# Solution key: anharmonic free energy of a nearest-neighbour fcc crystal

## Question

$N$ particles form an fcc crystal with periodic boundaries. Nearest neighbours interact through a central pair potential $\phi(r)$, and the spacing $r_0$ satisfies $\phi'(r_0)=0$. Volume is fixed, $N$ is large and the motion is classical. At each order in the displacements, keep only the term with the highest radial derivative of $\phi$.

1. Find the first-order quartic free energy $F_4$.
2. Find the second-order cubic free energy $F_{33}$ in the Leibfried-Ludwig approximation, in which every squared frequency is replaced by the mean.
3. Evaluate both for a centre-of-mass model of fcc C$_{60}$.

**Conventions.** Derivatives of $\phi$ are taken at $r_0$, and $k$ is Boltzmann's constant. Each of the $6N$ bonds is counted once. For a bond $b$ from particle $i$ to particle $j$, with unit vector $\mathbf n_b$ along it, the extension is

$$s_b=\mathbf n_b\cdot(\mathbf u_j-\mathbf u_i).$$

Reversing the bond reverses both factors, so $s_b$ does not depend on the orientation chosen. The retained potential energy is

$$V_2=\frac{\phi''}{2}\sum_b s_b^2,\qquad V_3=\frac{\phi'''}{6}\sum_b s_b^3,\qquad V_4=\frac{\phi''''}{24}\sum_b s_b^4 .$$

Averages $\langle\dots\rangle$ are taken with the Gaussian weight of the harmonic crystal. Since $\langle V_3\rangle=0$ by parity, classical perturbation theory gives

$$F_4=\langle V_4\rangle,\qquad F_{33}=-\frac{1}{2kT}\langle V_3^2\rangle .$$

## Part 1: quartic term

Equipartition gives $\langle V_2\rangle=\tfrac32NkT$, where the three uniform translations drop out at large $N$. All $6N$ bonds are equivalent by symmetry, so

$$6N\,\frac{\phi''}{2}\langle s^2\rangle=\frac32NkT
\quad\Rightarrow\quad \langle s^2\rangle=\frac{kT}{2\phi''}.$$

For a Gaussian variable $\langle s^4\rangle=3\langle s^2\rangle^2$. Hence

$$F_4=6N\,\frac{\phi''''}{24}\,\frac{3(kT)^2}{4\phi''^2}
=\frac{3}{16}\,N(kT)^2\,\frac{\phi''''}{\phi''^2}.$$

This step uses the full harmonic crystal, without a mean frequency.

## Part 2: an attempt that is wrong

**The following attempt is wrong. Its result must not be used.**

> The square of the cubic energy is a double sum over bonds:
>
> $$\langle V_3^2\rangle=\frac{\phi'''^2}{36}\sum_{b,b'}\langle s_b^3s_{b'}^3\rangle .$$
>
> Different bonds fluctuate independently, so $\langle s_b^3s_{b'}^3\rangle=0$ for $b\neq b'$. The $6N$ diagonal terms remain, with $\langle s^6\rangle=15\langle s^2\rangle^3$:
>
> $$\langle V_3^2\rangle=\frac{\phi'''^2}{36}\,6N\,\frac{15(kT)^3}{8\phi''^3}
> =\frac{5}{16}N(kT)^3\frac{\phi'''^2}{\phi''^3}.$$
>
> Therefore $F_{33}=-\dfrac{5}{32}N(kT)^2\dfrac{\phi'''^2}{\phi''^3}$. **(wrong)**

### The symptom

Add the extensions of all bonds parallel to one direction. Every particle then appears once as the end of a bond and once as the start of one, so its displacement cancels. Summing over the six directions gives

$$\sum_b s_b=0$$

for every configuration of the periodic crystal. The variance of this sum must therefore vanish. Independent bonds would instead give

$$\Big\langle\Big(\sum_b s_b\Big)^2\Big\rangle=6N\,\frac{kT}{2\phi''}=\frac{3NkT}{\phi''}\neq0 .$$

The assumed statistics contradict the periodic boundaries.

### The faulty line

The fault is the statement "$\langle s_b^3s_{b'}^3\rangle=0$ for $b\neq b'$". Two bonds that share a particle both contain its displacement, so their extensions are correlated unless the bonds are perpendicular in the approximation used below.

## Part 2: mended derivation

**Mean frequency.** Each particle has twelve neighbours, and each bond adds $\phi''\,\mathbf n\mathbf n^{T}$ to its on-site force-constant matrix. The trace of that matrix is $12\phi''$. Dividing by three directions gives

$$M\overline{\omega^2}=4\phi'' ,$$

where $M$ is the particle mass. Replacing every $\omega^2$ by this mean makes the displacements of different particles independent:

$$\langle u_{i\alpha}u_{j\beta}\rangle=\frac{kT}{4\phi''}\,\delta_{ij}\delta_{\alpha\beta}.$$

**Bond covariances.** Write $\langle s_bs_{b'}\rangle=(kT/\phi'')\,c_{bb'}$. For two bonds that share a particle, let $\mathbf n$ and $\mathbf n'$ both point away from it. Then

| Pair of bonds | $c_{bb'}$ |
|---|---|
| same bond | $\tfrac12$ |
| one shared particle | $\tfrac14\,\mathbf n\cdot\mathbf n'$ |
| no shared particle | $0$ |

The first row reproduces $\langle s^2\rangle=kT/(2\phi'')$, so the replacement leaves $F_4$ unchanged.

**Sums over neighbouring bonds.** The twelve bond directions at a particle form six opposite pairs. Over all twelve, both $\sum\mathbf n\cdot\mathbf n'$ and $\sum(\mathbf n\cdot\mathbf n')^3$ therefore vanish. Removing the bond itself, which contributes $1$, leaves $-1$ in each sum. A bond has two ends, so

$$\sum_{b'}c_{bb'}=\frac12-\frac24=0,$$

$$\sum_{b'}c_{bb'}^3=\frac18-\frac{2}{64}=\frac{3}{32}.$$

The first result restores the condition that the attempt violated.

**Sixth moments.** For two Gaussian variables of zero mean, Wick's theorem gives

$$\langle x^3y^3\rangle=9\langle x^2\rangle\langle y^2\rangle\langle xy\rangle+6\langle xy\rangle^3 .$$

Apply this to one fixed bond and sum over all $b'$:

$$\sum_{b'}\langle s_b^3s_{b'}^3\rangle
=\left(\frac{kT}{\phi''}\right)^3\left[\frac94\sum_{b'}c_{bb'}+6\sum_{b'}c_{bb'}^3\right]
=\frac{9}{16}\left(\frac{kT}{\phi''}\right)^3 .$$

There are $6N$ choices of $b$, and therefore

$$F_{33}=-\frac{1}{2kT}\,\frac{\phi'''^2}{36}\,6N\,\frac{9}{16}\left(\frac{kT}{\phi''}\right)^3
=-\frac{3}{64}\,N(kT)^2\,\frac{\phi'''^2}{\phi''^3}.$$

**Where the difference arises.** In units of $N(kT)^2\phi'''^2/\phi''^3$, the diagonal terms give $-\tfrac5{32}$. The bonds sharing a particle add $+\tfrac3{32}$ through the part linear in $c_{bb'}$ and $+\tfrac1{64}$ through the cubic part. The total is $-\tfrac3{64}$, so the attempt is too large in magnitude by a factor $\tfrac{10}{3}$.

### Comparison with the full zone sum

The mean-frequency replacement can be removed. Let $a$ and $b$ now label the six bond directions, with bond vectors $\mathbf R_a=r_0\mathbf n_a$. In units of $\phi''$ the harmonic matrix at wave vector $\mathbf q$ is

$$D(\mathbf q)=\sum_a4\sin^2\!\left(\frac{\mathbf q\cdot\mathbf R_a}{2}\right)\mathbf n_a\mathbf n_a^T .$$

Define

$$G_{ab}(\mathbf q)=4\sin\!\left(\frac{\mathbf q\cdot\mathbf R_a}{2}\right)\sin\!\left(\frac{\mathbf q\cdot\mathbf R_b}{2}\right)\mathbf n_a^TD^{-1}(\mathbf q)\,\mathbf n_b .$$

The part linear in the covariance still vanishes, because $\sum_bs_b=0$. Fourier transformation of the cubic part gives

$$F_{33}=-\frac{N(kT)^2\phi'''^2}{2\phi''^3}\;\frac{1}{6N_q^2}\sum_{a,b}\sum_{\mathbf q_1,\mathbf q_2}G_{ab}(\mathbf q_1)\,G_{ab}(\mathbf q_2)\,G_{ab}(\mathbf q_1+\mathbf q_2),$$

where $N_q$ is the number of wave vectors. Take a mesh of $N_q=3^3$ points with $\mathbf q\cdot\mathbf a_i=2\pi(m_i+\tfrac13)/3$ and $m_i=0,1,2$, where the $\mathbf a_i$ are the primitive vectors. The offset keeps all three wave vectors in the product away from $\mathbf q=0$.

| Treatment | Coefficient of $N(kT)^2\phi'''^2/\phi''^3$ |
|---|---|
| independent bonds (wrong) | −0.156 |
| Leibfried-Ludwig | −0.0469 |
| zone sum on the mesh | −0.055 |

The Leibfried-Ludwig coefficient is smaller in magnitude than the mesh value, and the attempt's coefficient is larger.

## Part 3: size of the error in the C$_{60}$ model

Each molecule is represented by its centre of mass. The effective pair potential is assumed to have the Morse form

$$\phi(r)=\varepsilon\left[e^{-2\alpha(r-r_0)}-2e^{-\alpha(r-r_0)}\right],$$

with an assumed well depth $\varepsilon=$ 0.3 eV. The temperature is 300 K. The results below belong to this model. At the minimum,

$$\phi''=2\varepsilon\alpha^2,\qquad\phi'''=-6\varepsilon\alpha^3,\qquad\phi''''=14\varepsilon\alpha^4 .$$

The range parameter $\alpha$ cancels from both required ratios:

$$\frac{\phi''''}{\phi''^2}=\frac{7}{2\varepsilon},\qquad
\frac{\phi'''^2}{\phi''^3}=\frac{9}{2\varepsilon}.$$

The free energies per molecule are:

| Quantity | Mended (meV) | Attempt (meV) |
|---|---|---|
| $F_4/N$ | 1.46 | 1.46 |
| $F_{33}/N$ | −0.470 | −1.57 |
| sum | 0.992 | −0.104 |

The slip shifts the free energy by −1.10 meV per molecule. It also reverses the sign of the anharmonic sum.

The plot below shows the anharmonic sum divided by $F_4$ against the ratio $\phi'''^2/(\phi''\phi'''')$, for $\phi''''>0$; $N$ and $kT$ cancel. The mended sum changes sign only where this ratio reaches 4, whereas the attempt's sum does so already at 1.2. The Morse value, 1.29, lies just beyond the attempt's crossing and far below the mended one.

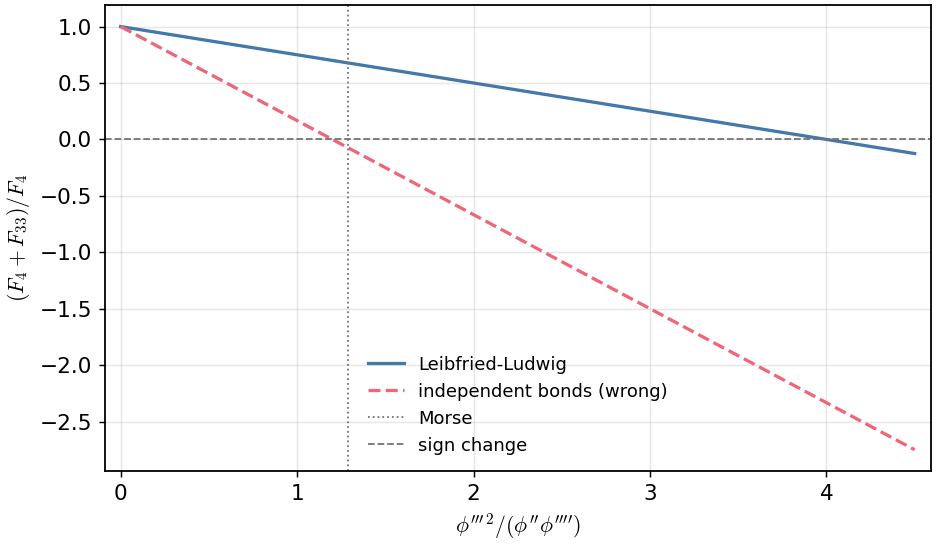

The heat capacity shows the same reversal. At fixed volume both terms are proportional to $T^2$, so $C_V=-T\,\partial^2F/\partial T^2$ gives

$$\frac{\Delta C_V}{Nk}=-\frac{2(F_4+F_{33})}{NkT}.$$

The mended value is −0.0767, which lowers the heat capacity below the harmonic $3k$ per molecule. The attempt gives 0.00808, which would raise it.

**Final answer.**

$$F_4=\frac{3}{16}N(kT)^2\frac{\phi''''}{\phi''^2},\qquad
F_{33}^{\rm LL}=-\frac{3}{64}N(kT)^2\frac{\phi'''^2}{\phi''^3}.$$